**Prediction:** halve $\ell$ from 2 Å to 1 Å, and a strain scale held fixed as the cell grows will go from the best of the three choices to the worst, in every replicated cell shown.

The setting belongs to variable-cell relaxation. The logarithmic strain is multiplied by $\ell\sqrt{N_0}\,m^q$ before it joins the atomic coordinates, where $N_0=4$ is the number of atoms in the small cell and $m$ the number of copies. The Hessian is that of a layered binary model crystal with Morse-type pair forces, at its enthalpy minimum. For displacements repeated identically in every copy, $m$, $q$ and $\ell$ enter its spectrum only through the effective length $\ell'$.

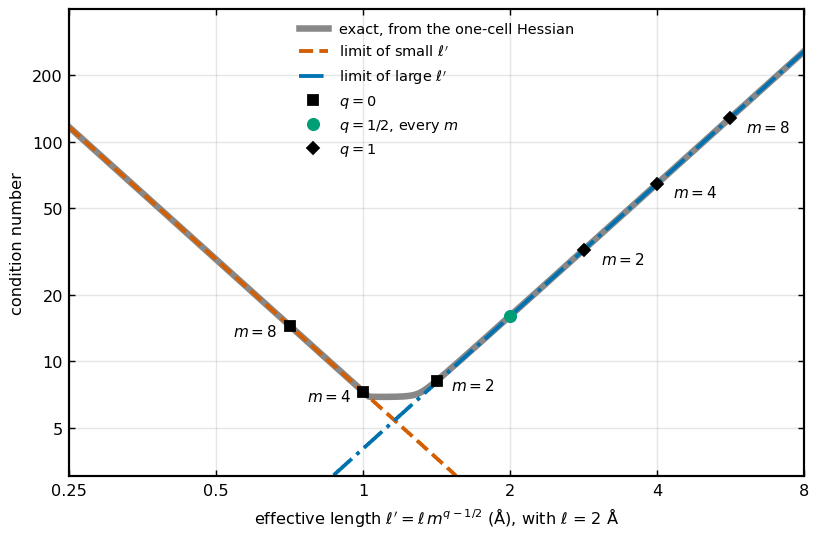

The grey curve therefore stays where it is. Halving $\ell$ moves every marker one labelled interval to the left, and the curve dictates its new height.

The teal circle lands where the $m=4$ square sits now, close to the floor. The three diamonds ($q=1$) slide down the right-hand branch, where soft strains set the bottom of the spectrum; each loses a factor of about four, and the $m=8$ diamond ends near 32.

The squares ($q=0$) have no such slope to descend. The $m=2$ square crosses the floor and takes the present place of the $m=8$ square. The other two climb the orange line, where stiff strains set the top of the spectrum and the condition number goes as $1/\ell'^2$. For $m=8$ this gives about $4\times14.5=58$.

At $\ell=1$ Å the order at each $m>1$ should thus be $q=1/2$ lowest, then $q=1$, then $q=0$. The exponent $q$ decides whether a marker drifts with cell size, and in which direction; $\ell$ decides where the drift starts.

The prediction concerns conditioning within the replicated subspace. It does not rank BFGS step counts, since a few stiff strain directions can be learned in a few updates. Nor does it cover the long acoustic waves of a supercell, whose curvatures do not depend on $\ell$.